# Dangling bonds at an a-Si:H/c-Si interface: occupation, recombination and scaling

## 1. Three charge states, four captures

A dangling bond is amphoteric: it can hold zero, one or two electrons. The three states are written $D^+$, $D^0$ and $D^-$, with occupation probabilities $f_+$, $f_0$ and $f_-$ that add up to 1. The bonds lie in the interface plane with density $N$ per area. The free electron and hole densities at that plane are $n$ and $p$, per volume. Both carriers have the same thermal velocity $v$.

Four capture processes connect the states. Each has a rate per defect:

| Process | Rate per defect |
|---|---|
| $D^0$ + electron → $D^-$ | $c_{n0}=v\sigma_{n0}\,n$ |
| $D^0$ + hole → $D^+$ | $c_{p0}=v\sigma_{p0}\,p$ |
| $D^+$ + electron → $D^0$ | $c_{n+}=v\sigma_{n+}\,n$ |
| $D^-$ + hole → $D^0$ | $c_{p-}=v\sigma_{p-}\,p$ |

The premises are steady state, independent defects and no thermal emission of carriers from the defects. The last premise excludes thermal equilibrium: the rate derived below is positive for all positive $n$ and $p$, whereas detailed balance makes the net rate zero at equilibrium.

## 2. Occupation and rate

The populations of the two charged states obey

$$\frac{df_+}{dt}=c_{p0}f_0-c_{n+}f_+,\qquad \frac{df_-}{dt}=c_{n0}f_0-c_{p-}f_- .$$

Setting both to zero gives

$$\frac{f_+}{f_0}=\frac{p\,\sigma_{p0}}{n\,\sigma_{n+}},\qquad \frac{f_-}{f_0}=\frac{n\,\sigma_{n0}}{p\,\sigma_{p-}} ,$$

and normalization gives

$$f_0=\frac{1}{1+\dfrac{p\sigma_{p0}}{n\sigma_{n+}}+\dfrac{n\sigma_{n0}}{p\sigma_{p-}}}.$$

The recombination rate per area is the rate at which electrons are captured, $R=N(c_{n+}f_++c_{n0}f_0)$. The first balance replaces $c_{n+}f_+$ by $c_{p0}f_0$, so

$$R=N v\,\frac{n\sigma_{n0}+p\sigma_{p0}}{1+\dfrac{p\sigma_{p0}}{n\sigma_{n+}}+\dfrac{n\sigma_{n0}}{p\sigma_{p-}}}.$$

Counting captured holes, $N(c_{p0}f_0+c_{p-}f_-)$, gives the same expression.

The structure is easy to read. The numerator is the capture rate of a neutral defect, and the denominator is $1/f_0$. Each recombination event starts with a capture by $D^0$ and ends with the capture of the opposite carrier by the charged defect.

## 3. Dimensional analysis

Nine quantities appear: $R$, $N$, $v$, $n$, $p$ and four cross sections. They contain two dimensions, length and time, so there are seven independent dimensionless groups. One choice is

$$\frac{R}{Nv\sigma_{n0}n},\quad \frac pn,\quad \frac{\sigma_{p0}}{\sigma_{n0}},\quad \frac{\sigma_{n+}}{\sigma_{n0}},\quad \frac{\sigma_{p-}}{\sigma_{n0}},\quad N\sigma_{n0},\quad n\sigma_{n0}^{3/2}.$$

The rate balance removes the last two. The occupations depend on ratios of capture rates, and $R$ is $N$ times a capture rate times an occupation. Three scaling rules follow:

- $R$ is proportional to $N$ and to $v$, while the occupations depend on neither.
- Multiplying $n$ and $p$ by a common factor multiplies $R$ by that factor and leaves the occupations unchanged.
- Multiplying all four cross sections by a common factor does the same.

What remains to be studied is the carrier ratio and the ratios of the cross sections. Define

$$x=\frac pn,\qquad a=\frac{\sigma_{p0}}{\sigma_{n+}},\qquad b=\frac{\sigma_{n0}}{\sigma_{p-}} .$$

Then $f_+/f_0=ax$, $f_-/f_0=b/x$ and $f_0=1/(1+ax+b/x)$.

## 4. Regimes of the carrier ratio

The crossovers lie where a charged state is as populated as the neutral one: $x=b$ for $D^-$ and $x=1/a$ for $D^+$. If $ab\ll1$, these points are far apart and there are three regimes.

**Few holes, $x\to0$.** The defects are negative and wait for holes. Dividing the rate by $Nvp$ gives

$$\frac{R}{Nvp}=\frac{\sigma_{n0}+\sigma_{p0}x}{b+x+ax^2},$$

and expansion to first order in $x$ yields

$$R= Nv\sigma_{p-}p\left[1-\frac{\sigma_{p-}-\sigma_{p0}}{\sigma_{n0}}\,\frac pn+\dots\right].$$

**Few electrons, $x\to\infty$.** The defects are positive and wait for electrons. Exchanging the roles of the carriers gives

$$R= Nv\sigma_{n+}n\left[1-\frac{\sigma_{n+}-\sigma_{n0}}{\sigma_{p0}}\,\frac np+\dots\right].$$

**Neutral window, $b\ll x\ll1/a$.** Most defects are neutral, and

$$R= Nv\,(n\sigma_{n0}+p\sigma_{p0})\left[1-ax-\frac bx+\dots\right].$$

The leading term is a sum over the two carriers. For defects with a density per volume it reads $n/\tau_{n0}+p/\tau_{p0}$, with $1/\tau_{n0}=Nv\sigma_{n0}$ and $1/\tau_{p0}=Nv\sigma_{p0}$. Large charged cross sections widen the window, but the carrier ratio must also lie inside it.

The three results also cover the variation of one density at a time. At fixed $p$, the rate starts in proportion to $n$ and tends to $Nv\sigma_{p-}p$ at large $n$. At fixed $n$, it starts in proportion to $p$ and tends to $Nv\sigma_{n+}n$ at large $p$.

The sum formula overestimates $R$ by the relative amount $ax+b/x$. This is smallest at $x=\sqrt{b/a}$, where it equals $2\sqrt{ab}$ and where $f_0$ has its maximum $1/(1+2\sqrt{ab})$. A tolerance $\varepsilon>2\sqrt{ab}$ is met for

$$\frac{\varepsilon-\sqrt{\varepsilon^2-4ab}}{2a}\le x\le\frac{\varepsilon+\sqrt{\varepsilon^2-4ab}}{2a}.$$

## 5. Regimes of the cross sections

Now hold the densities fixed and vary one cross section, which varies one capture rate. With $A=1+c_{p0}/c_{n+}$ and $B=1+c_{n0}/c_{p-}$, the rate can be written in two ways:

$$\frac RN=\frac{c_{n0}+c_{p0}}{A+c_{n0}/c_{p-}}=\frac{c_{n0}+c_{p0}}{B+c_{p0}/c_{n+}} .$$

The first form shows the dependence on $c_{n0}$, the second that on $c_{n+}$:

| Varied | Small-value form of $R/N$ | Large-value form of $R/N$ | Crossover |
|---|---|---|---|
| $c_{n0}$ | $\dfrac{c_{p0}}{A}\left[1+\dfrac{c_{n0}}{c_{p0}}-\dfrac{c_{n0}}{A c_{p-}}\right]$ | $c_{p-}\left[1+\dfrac{c_{p0}-A c_{p-}}{c_{n0}}\right]$ | $c_{n0}=A c_{p-}$ |
| $c_{n+}$ | $c_{n+}\dfrac{c_{n0}+c_{p0}}{c_{p0}}\left[1-\dfrac{B c_{n+}}{c_{p0}}\right]$ | $\dfrac{c_{n0}+c_{p0}}{B}\left[1-\dfrac{c_{p0}}{B c_{n+}}\right]$ | $c_{n+}=c_{p0}/B$ |

At each crossover $R$ is the arithmetic mean of its two limiting values. The results for $c_{p0}$ and $c_{p-}$ follow from the exchange $c_{n0}\leftrightarrow c_{p0}$, $c_{n+}\leftrightarrow c_{p-}$, which leaves $R$ unchanged.

Two consequences help in reading data. For $c_{n0}\to0$ the defect has two active states, and its capture times add: $N/R=1/c_{p0}+1/c_{n+}$. For large charged cross sections the rate saturates. Data from the neutral window therefore constrain the neutral cross sections, while data from the two outer regimes constrain the charged ones.

## 6. Band bending at fixed carrier product

Let $n_b$ and $p_b$ be the densities in the c-Si at the inner edge of the space-charge region. The potential $\psi$ of the interface relative to that edge is counted positive when it attracts electrons. With Boltzmann statistics and flat quasi-Fermi levels,

$$n=n_b\,e^{\psi/V_T},\qquad p=p_b\,e^{-\psi/V_T},\qquad V_T=\frac{k_BT}{q}.$$

The product $np=n_bp_b=m^2$ is independent of $\psi$, and the ratio is $x=(p_b/n_b)e^{-2\psi/V_T}$. The two crossovers are at

$$\psi_-=\frac{V_T}{2}\ln\frac{p_b}{b\,n_b},\qquad \psi_+=\frac{V_T}{2}\ln\frac{a\,p_b}{n_b},$$

and the neutral window has the width $\psi_--\psi_+=\tfrac12V_T\ln[1/(ab)]$. This width does not depend on the carrier densities.

**Peaks.** Write $n=me^{w}$ and $p=me^{-w}$. Near $x=b$, with small neutral-to-charged ratios, the leading form is

$$R\approx Nv\sigma_{n0}m\,\frac{e^{w}}{1+b\,e^{2w}} .$$

It is largest at $be^{2w}=1$, which is the crossover itself. The omitted hole term multiplies this form by $1+x\sigma_{p0}/\sigma_{n0}$. To first order, a small relative change alters a maximum by its value at the old position, so

$$R_{-}\approx\tfrac12Nvm\sqrt{\sigma_{n0}\sigma_{p-}}\left(1+\frac{\sigma_{p0}}{\sigma_{p-}}\right).$$

The omitted term $ax$ enters through $ab$, a product of two small ratios, and is of second order. The mirror peak near $x=1/a$ is

$$R_{+}\approx\tfrac12Nvm\sqrt{\sigma_{p0}\sigma_{n+}}\left(1+\frac{\sigma_{n0}}{\sigma_{n+}}\right).$$

**Valley.** Between the peaks, $n\sigma_{n0}+p\sigma_{p0}$ has its minimum where its two terms are equal, at $x=\sigma_{n0}/\sigma_{p0}$. Inserting this ratio into $f_0$ gives, to first order in the small ratios,

$$R_v\approx\frac{2Nvm\sqrt{\sigma_{n0}\sigma_{p0}}}{1+\sigma_{n0}/\sigma_{n+}+\sigma_{p0}/\sigma_{p-}} .$$

**When do two peaks appear?** Take a symmetric defect with $\sigma_{n0}=\sigma_{p0}=\sigma_0$ and $\sigma_{n+}=\sigma_{p-}=\sigma_0/a$. Then

$$\frac{R}{Nvm\sigma_0}=\frac{2\cosh w}{1+2a\cosh2w}=\frac{2\cosh w}{1-2a+4a\cosh^2w}.$$

Differentiation with respect to $\cosh w$ puts the maxima at $\cosh^2w=(1-2a)/(4a)$. This exceeds 1 for $a<1/6$. A symmetric defect thus has two peaks when its charged cross sections exceed six times the neutral ones; otherwise it has one peak, at $n=p$.

## 7. Injection level at flat bands

Consider n-type c-Si with donor density $N_D$ and excess density $\Delta n$. Equilibrium holes are left out, so $n_b=N_D+\Delta n$ and $p_b=\Delta n$. The effective surface recombination velocity is $S=R/\Delta n$. At $\psi=0$ the ratio is $x=\Delta n/(N_D+\Delta n)$, which runs from 0 to 1.

For low injection,

$$S= Nv\sigma_{p-}\left[1-\frac{\sigma_{p-}-\sigma_{p0}}{\sigma_{n0}}\frac{\Delta n}{N_D}+\dots\right].$$

For high injection,

$$S= Nv\frac{\sigma_{n0}+\sigma_{p0}}{1+a+b}\left[1+\frac{N_D}{\Delta n}\left(\frac{\sigma_{n0}}{\sigma_{n0}+\sigma_{p0}}+\frac{a-b}{1+a+b}\right)+\dots\right].$$

If $a\ll1$ and $\sigma_{n0}+\sigma_{p0}\ll\sigma_{p-}$, an intermediate range $bN_D\ll\Delta n\ll N_D\sigma_{n0}/(\sigma_{n0}+\sigma_{p0})$ opens. There $R\approx Nv\sigma_{n0}N_D$ is independent of $\Delta n$, and $S$ falls as $1/\Delta n$. The first crossover, $x=b$, is at $\Delta n=bN_D/(1-b)$. The second, where the intermediate form meets the sum $Nv(\sigma_{n0}+\sigma_{p0})$, is at $\Delta n=N_D\sigma_{n0}/(\sigma_{n0}+\sigma_{p0})$.

## 8. Numbers for the interface

The interface has $N$ = 10¹¹ cm⁻² and is at 300 K, so $V_T$ = 25.9 mV. The other inputs are assumed parameters of a model interface:

| Assumed parameter | Value |
|---|---|
| $v$ | 10⁷ cm/s |
| $\sigma_{n0}$ | 10⁻¹⁶ cm² |
| $\sigma_{p0}$ | 2 × 10⁻¹⁷ cm² |
| $\sigma_{n+}$ | 10⁻¹⁴ cm² |
| $\sigma_{p-}$ | 5 × 10⁻¹⁵ cm² |
| $N_D$ | 10¹⁵ cm⁻³ |
| $\Delta n$ | 10¹⁵ cm⁻³ |
| Wafer thickness $W$ | 0.015 cm |

These give $a$ = 0.00200 and $b$ = 0.0200. The largest possible neutral fraction is 0.988. For a tolerance of 10 percent, the sum formula may be used from $x$ = 0.201 to $x$ = 49.8. Flat bands have $x$ = 0.500, inside this range, and the overestimate there is 4.10 percent.

The wafer is taken to have two identical interfaces, uniform $\Delta n$ and no other recombination. The balance $W\Delta n/\tau=2R$ then gives the lifetime $\tau=W/(2S)$.

| $\psi$ (mV) | $f_0$ | $f_+-f_-$ | $S$ (cm/s) | $\tau$ (s) |
|---|---|---|---|---|
| −200 | 1.91 × 10⁻⁴ | 1.00 | 8.73 | 8.59 × 10⁻⁴ |
| −100 | 0.304 | 0.696 | 292 | 2.57 × 10⁻⁵ |
| 0 | 0.961 | −0.0375 | 211 | 3.55 × 10⁻⁵ |
| +100 | 0.0108 | −0.989 | 103 | 7.26 × 10⁻⁵ |
| +200 | 4.77 × 10⁻⁶ | −1.00 | 2.18 | 0.00344 |

The special points of the curve, from the formulas of section 6, are:

| Point | $\psi$ (mV) | $S$ (cm/s) |
|---|---|---|
| Peak at the $D^+$ crossover | −89.3 | 319 |
| Valley | −29.8 | 125 |
| Peak at the $D^-$ crossover | 41.6 | 502 |

The neutral window is 131 mV wide. In this model a small positive $\psi$ raises $S$ above its flat-band value. The curve comes back to that value at $\psi$ = 80.6 mV. Far outside the window, $S$ falls by a factor of ten for each 59.5 mV of additional band bending, because the scarce carrier is depleted as $e^{-|\psi|/V_T}$.

Band bending at fixed carrier product, the step taken in section 6, turns the full rate into the plotted curve of $S$ against $\psi$, with $N$ = 10¹¹ cm⁻², $N_D$ = 10¹⁵ cm⁻³, $\Delta n$ = 10¹⁵ cm⁻³, $T$ = 300 K and the tabulated $v$ and cross sections held fixed. The two peaks lie at the marked crossovers, with the valley between them, and $S$ falls steeply on both outer sides.

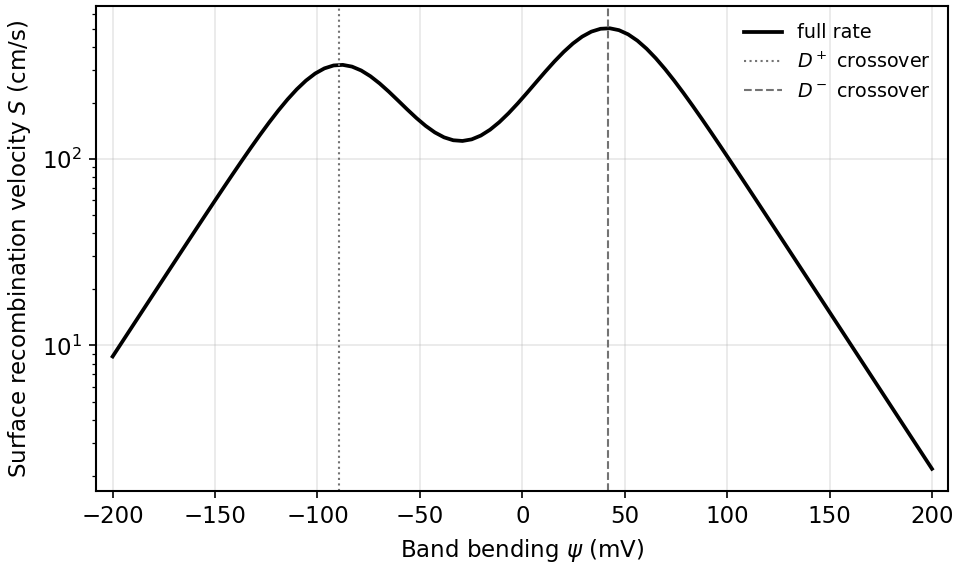

At flat bands the low-injection limit of $S$ is 5000 cm/s and the high-injection limit is 117 cm/s. The crossovers are at $\Delta n$ = 2.04 × 10¹³ cm⁻³ and 8.33 × 10¹⁴ cm⁻³. The assumed $\Delta n$ lies above both.

The defects also carry the sheet charge $qN(f_+-f_-)$, which contributes to $\psi$. If the electric displacement on the a-Si:H side is held fixed, Gauss's law gives the effect on the c-Si side. A change of all defects from neutral to singly charged shifts the surface field by $qN/(\varepsilon_r\varepsilon_0)$ in magnitude. With $\varepsilon_r$ = 11.7 for silicon (300 K, compiled value listed by the Ioffe Institute), this is 1.55 × 10⁴ V/cm. The $\psi$ in the tables is the total potential, with this contribution included.

At fixed $\psi$ and $\Delta n$, every $S$ in the tables scales as $N$ and every $\tau$ as $1/N$. Halving the defect density halves $S$ across the whole curve and leaves the positions of peaks and valley unchanged.